Dear colleague,

The first calculation in this letter is **wrong**, and I mark it so before you read it. It asks at what relative humidity a titanium nitride trench 15 nm wide, carrying a fluoride residue, fills with water. It answers 94.2 %, whereas the correct answer for the same model is 87.2 %. The slip is to forget that dissolved residue lowers the activity of the water.

## The model

The trench is a slit between two rigid parallel walls, of width $w$ = 15 nm and depth $H$. I take $H\gg w$ and a length much greater than $H$, and I count all amounts and energies per unit length of trench. The temperature is $T$ = 300 K; $R$ is the gas constant, $N_A$ the Avogadro constant and $k_B=R/N_A$.

The gas above the trench is an ideal reservoir at fixed total pressure. Its relative humidity $h$ is the partial pressure of water divided by the value over flat, pure liquid water at the same temperature and total pressure. If $\mu_0$ is the molar chemical potential of that pure liquid, the vapour has

$$\mu_v=\mu_0+RT\ln h. \tag{1}$$

The liquid in the trench is an incompressible continuum. It forms a plug from the floor up to a mean height $z$ and contains $n_w=wz/V_m$ moles of water, where $V_m$ is the molar volume of water. Dissolved ions are given no volume. The model has no gravity and no adsorbed film above the plug. I call the trench full when $z=H$.

I assume a surface tension $\gamma$ = 0.072 N/m, a molar volume $V_m$ = 18 cm³/mol and a contact angle $\theta$ = 30°, measured through the liquid. All three are taken to be independent of composition. The derivation is for wetting walls, $\theta<\pi/2$.

For the residue I assume a coverage $\sigma$ = 10 formula units per nm² on each side wall, each unit releasing $\nu$ = 2 ions. The residue is non-volatile and reacts with neither the water nor the wall. At equilibrium all of it is dissolved in the plug, provided that the water activity is no lower than an assumed saturation value $a_{\rm sat}$ = 0.75. Every number below belongs to this model; none is a measured property of titanium nitride or of a particular fluoride.

The water activity $a_w$ is defined by the chemical potential of water in the solution at the pressure of the gas,

$$\mu_w=\mu_0+RT\ln a_w. \tag{2}$$

I assume an ideal solution, so $a_w$ is the mole fraction of water, with each ion counted separately. The plug holds $n_i=2\nu\sigma H/N_A$ moles of ions. In the full trench the ratio of ions to water molecules is therefore

$$b=\frac{n_iV_m}{wH}=\frac{\ell}{w},\qquad \ell=\frac{2\nu\sigma V_m}{N_A}, \tag{3}$$

and the activity is

$$a_w(z)=\frac{n_w}{n_w+n_i}=\frac{z}{z+bH},\qquad a_{\rm full}=a_w(H)=\frac{1}{1+b}. \tag{4}$$

Our parameters give $\ell$ = 1.20 nm, $b$ = 0.0797 and $a_{\rm full}$ = 0.926, which is above $a_{\rm sat}$.

## The wrong attempt

The trench exchanges water with the reservoir, so equilibrium is the minimum of

$$\Omega=G_{\rm liq}+G_{\rm surf}-n_w\mu_v, \tag{5}$$

where $G_{\rm liq}$ is the bulk Gibbs energy of the plug at the gas pressure and $G_{\rm surf}$ is the energy of the interfaces.

Raising the plug by $dz$ replaces an area $2\,dz$ of dry wall by wet wall. By Young's law, the wall–liquid energy per unit area is lower than the wall–gas energy by $\gamma\cos\theta$. The meniscus rises without changing shape, so it contributes a constant, as does the floor:

$$G_{\rm surf}=-2\gamma z\cos\theta+\text{const}. \tag{6}$$

Now comes the tempting argument. The residue belongs to the wall, the wall is described by $\theta$, and the substance that condenses is water. The amount of residue is fixed, so its Gibbs energy can go into the constant:

$$G_{\rm liq}=n_w\mu_0+\text{const}.\qquad\text{(wrong)} \tag{W1}$$

Inserting (1), (6) and (W1) into (5) gives

$$\Omega=-z\left[2\gamma\cos\theta+\frac{wRT}{V_m}\ln h\right]+\text{const}.\qquad\text{(wrong)} \tag{W2}$$

This is linear in $z$. The plug shrinks away if the bracket is negative and grows to the mouth if it is positive. The bracket vanishes at the Kelvin humidity

$$h_K=e^{-\lambda/w},\qquad \lambda=\frac{2\gamma V_m\cos\theta}{RT}, \tag{7}$$

and the attempt concludes that the filling humidity is

$$h_{\rm fill}=h_K.\qquad\text{(wrong)} \tag{W3}$$

With $\lambda$ = 0.900 nm, the **wrong answer** is 94.2 %. It would tell you that a wafer kept at 90 % relative humidity has empty trenches.

## The symptom

Widen the slit while holding the composition of the liquid fixed. The meniscus becomes flat, and (W3) tends to $h_{\rm fill}=1$. But equating (1) and (2) shows that a flat solution is in equilibrium with the vapour at $h=a_w$. The attempt thus fails in the limit that contains no capillarity: it makes a dish of salt solution behave as a dish of pure water.

The contradiction is present in our trench as well. A flat pool with the composition of the full trench takes up water at any humidity above 92.6 %. According to (W3), the same liquid between wetting walls loses water until the humidity reaches 94.2 %. Yet (6) says that wetting walls lower the energy of each added layer of liquid, so they must help the liquid to stay.

You could also meet the symptom in data. If you convert a filling humidity into a contact angle by inverting (W3), you obtain

$$\cos\theta_{\rm app}=\frac{wRT}{2\gamma V_m}\ln\frac{1}{h_{\rm fill}}. \tag{8}$$

Since a cosine cannot exceed 1, the wrong formula permits no filling humidity below 93.3 % at this width. The model trench fills at 87.2 %, as I derive below, and (8) then returns $\cos\theta_{\rm app}$ = 1.97. No choice of contact angle can stand in for this residue.

## The faulty line

The fault is in (W1); lines (W2) and (W3) inherit it. Differentiating (W1) with respect to $n_w$ gives $\mu_w=\mu_0$, which by (2) is the statement $a_w=1$.

The number of ions is indeed fixed, but their contribution to the Gibbs energy is not. Each water molecule that enters the plug dilutes them and raises the entropy of mixing. The mixing term depends on $n_w$, hence on $z$, and cannot be put into the constant. Equations (5) and (6) stand, and (7) remains the filling humidity of a trench without residue.

## The mended derivation

For the ideal solution, with $x=n_w/(n_w+n_i)$, replace (W1) by

$$G_{\rm liq}=n_w\mu_0+RT\left[n_w\ln x+n_i\ln(1-x)\right]+\text{const}. \tag{9}$$

The constant now holds the standard chemical potentials of the ions, which do not depend on $z$. Differentiating at fixed $n_i$ gives

$$\frac{\partial G_{\rm liq}}{\partial n_w}=\mu_0+RT\ln x+RT\left[\frac{n_w}{x}-\frac{n_i}{1-x}\right]\frac{\partial x}{\partial n_w}.$$

Both terms in the last bracket equal $n_w+n_i$, so the bracket vanishes and we recover (2) with $a_w=x$. Using $dn_w/dz=w/V_m$ together with (1), (5) and (6), we find

$$\frac{d\Omega}{dz}=-2\gamma\cos\theta+\frac{wRT}{V_m}\ln\frac{a_w(z)}{h}. \tag{10}$$

With the activity (4), the second derivative is

$$\frac{d^2\Omega}{dz^2}=\frac{wRT}{V_m}\,\frac{bH}{z(z+bH)}>0. \tag{11}$$

The slope therefore increases with height. If it is still negative at $z=H$, it is negative at every lower level, and the full trench has the lowest $\Omega$. Setting (10) to zero at $z=H$ gives the **correct result**: the trench is full for $h\ge h_*$, where

$$\boxed{h_*=a_{\rm full}\exp\left(-\frac{2\gamma V_m\cos\theta}{wRT}\right)} \tag{12}$$

The activity in (12) is that of the solution in the full trench. Equation (10) needs the definition (2) but not ideality, so (12) also holds for a non-ideal solution whose water activity rises on dilution, the other premises being kept. For the ideal solution, $h_*=h_K/(1+b)$.

A force balance checks the sign and the factor 2. The meniscus in a long slit is a cylindrical arc of radius $w/(2\cos\theta)$. By the Young–Laplace law, the pressure in the liquid differs from that in the gas by $\Delta p=-2\gamma\cos\theta/w$, here a deficit of 8.31 MPa. The water in the incompressible plug then has the chemical potential $\mu_0+RT\ln a_w+V_m\Delta p$. Equating this to (1) at $z=H$ reproduces (12).

The symptom has gone. At fixed composition, (12) tends to $a_{\rm full}$ as the slit widens, and for wetting walls it lies below $a_{\rm full}$ at every finite width. Without residue it reduces to (7).

The mending also changes the way in which the trench fills. Below $h_*$, the slope (10) vanishes inside the trench, at the level where $a_w(z)=h/h_K$. Solving (4) for that level gives the filled fraction

$$\frac{z}{H}=\frac{bh}{h_K-h},\qquad a_{\rm sat}h_K\le h\le h_*. \tag{13}$$

The lower bound, 70.6 %, keeps all the residue dissolved. Within this range the level rises continuously with humidity, where (W2) predicted an empty trench followed by a jump. At 80 % the plug already occupies 45 % of the depth, and it reaches half the depth at $h_K/(1+2b)$, which is 81.2 %.

How far is the true filling curve from that jump? The plot shows the filled fraction (13) against humidity at $w$ = 15 nm, $\theta$ = 30° and $T$ = 300 K, for our coverage of 10 nm⁻² and for assumed lighter ones of 3 and 1 nm⁻², beside the wrong step at $h_K$ = 94.2 %. Our trench is full at 87.2 %, where the attempt still calls it empty, and the curves approach the step only as the residue is removed.

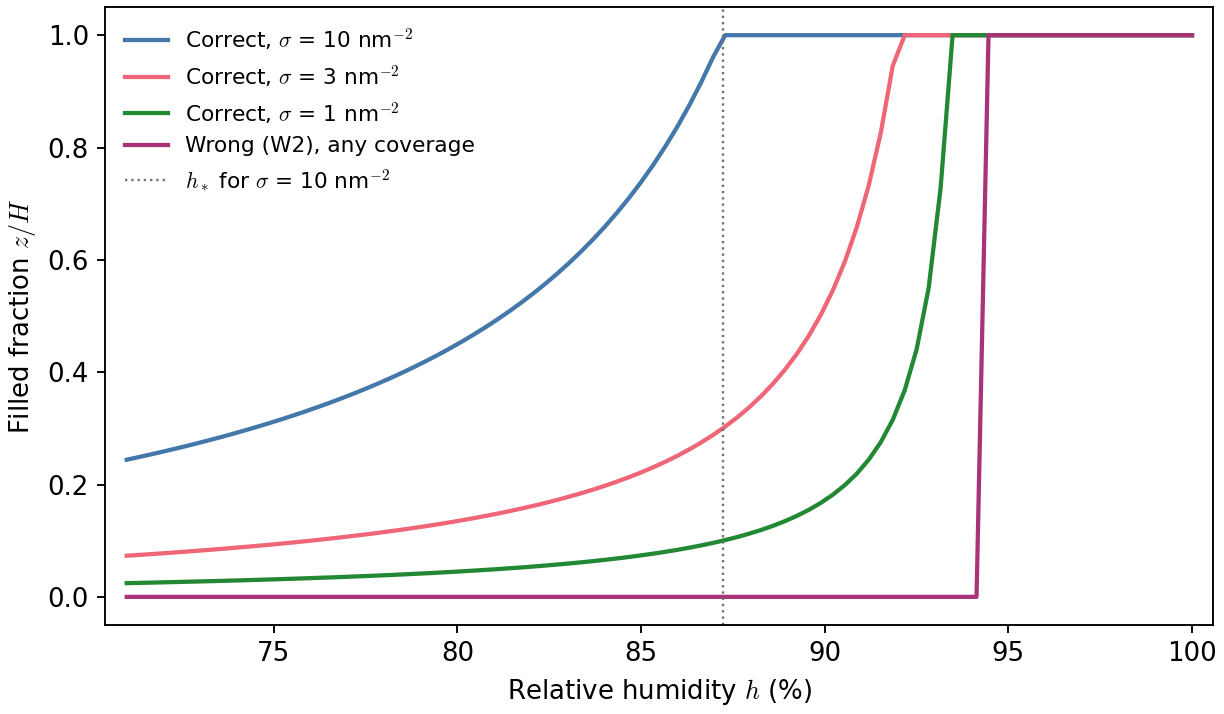

## The size of the error

For our trench the correct threshold is 87.2 % and the wrong one 94.2 %. The attempt is too high by 7.0 percentage points. Its relative error has a simple form,

$$\frac{h_K-h_*}{h_*}=\frac{1}{a_{\rm full}}-1=b, \tag{14}$$

which is the number of ions per water molecule in the full trench. The table adds three other assumed coverages at the same width and contact angle. The wrong answer is 94.2 % in every row.

| Coverage (nm⁻²) | $a_{\rm full}$ | Correct $h_*$ (%) | Error (percentage points) |
|---|---|---|---|
| 1 | 0.992 | 93.4 | 0.7 |
| 3 | 0.977 | 92.0 | 2.2 |
| 10 | 0.926 | 87.2 | 7.0 |
| 20 | 0.863 | 81.2 | 12.9 |

To compare the omitted effect with the retained one, take the logarithm of (12):

$$\ln\frac{1}{h_*}=\frac{\lambda}{w}+\ln\left(1+\frac{\ell}{w}\right). \tag{15}$$

The capillary term is 0.0600 and the residue term is 0.0767, so the attempt dropped the larger of the two. At this width they are equal for a coverage of 7.76 nm⁻².

Return now to the wafer kept at 90 %. The wrong formula puts the widest full trench at 8.54 nm. Solving (15) for the width at the same humidity, with our coverage, gives 19.6 nm. The 15 nm trench lies between the two: the attempt declares it empty, and it is full of fluoride solution.

A series of widths at fixed coverage can hide the slip from you, because wider trenches then hold more dilute solutions. For large $w$, (15) becomes $(\lambda+\ell)/w$ to leading order. This has the same $1/w$ form as the wrong result, with a larger coefficient, and (8) tends to

$$\cos\theta_{\rm app}\to\cos\theta+\frac{\nu\sigma k_BT}{\gamma}. \tag{16}$$

A light residue can therefore pass for better wetting. In the 15 nm trench with a coverage of 1 nm⁻², (8) returns an admissible angle of 11° in place of the true 30°. The impossible cosine appears once the coverage exceeds 1.17 nm⁻².

You can separate the two effects if you know the contact angle and surface tension independently of the filling measurement. These two quantities fix $h_K$ through (7), and your filling humidity then gives $a_{\rm full}=h_*/h_K$. For the ideal solution, (3) and (14) turn that ratio into the coverage of soluble residue:

$$\sigma=\frac{N_Aw}{2\nu V_m}\left(\frac{h_K}{h_*}-1\right).$$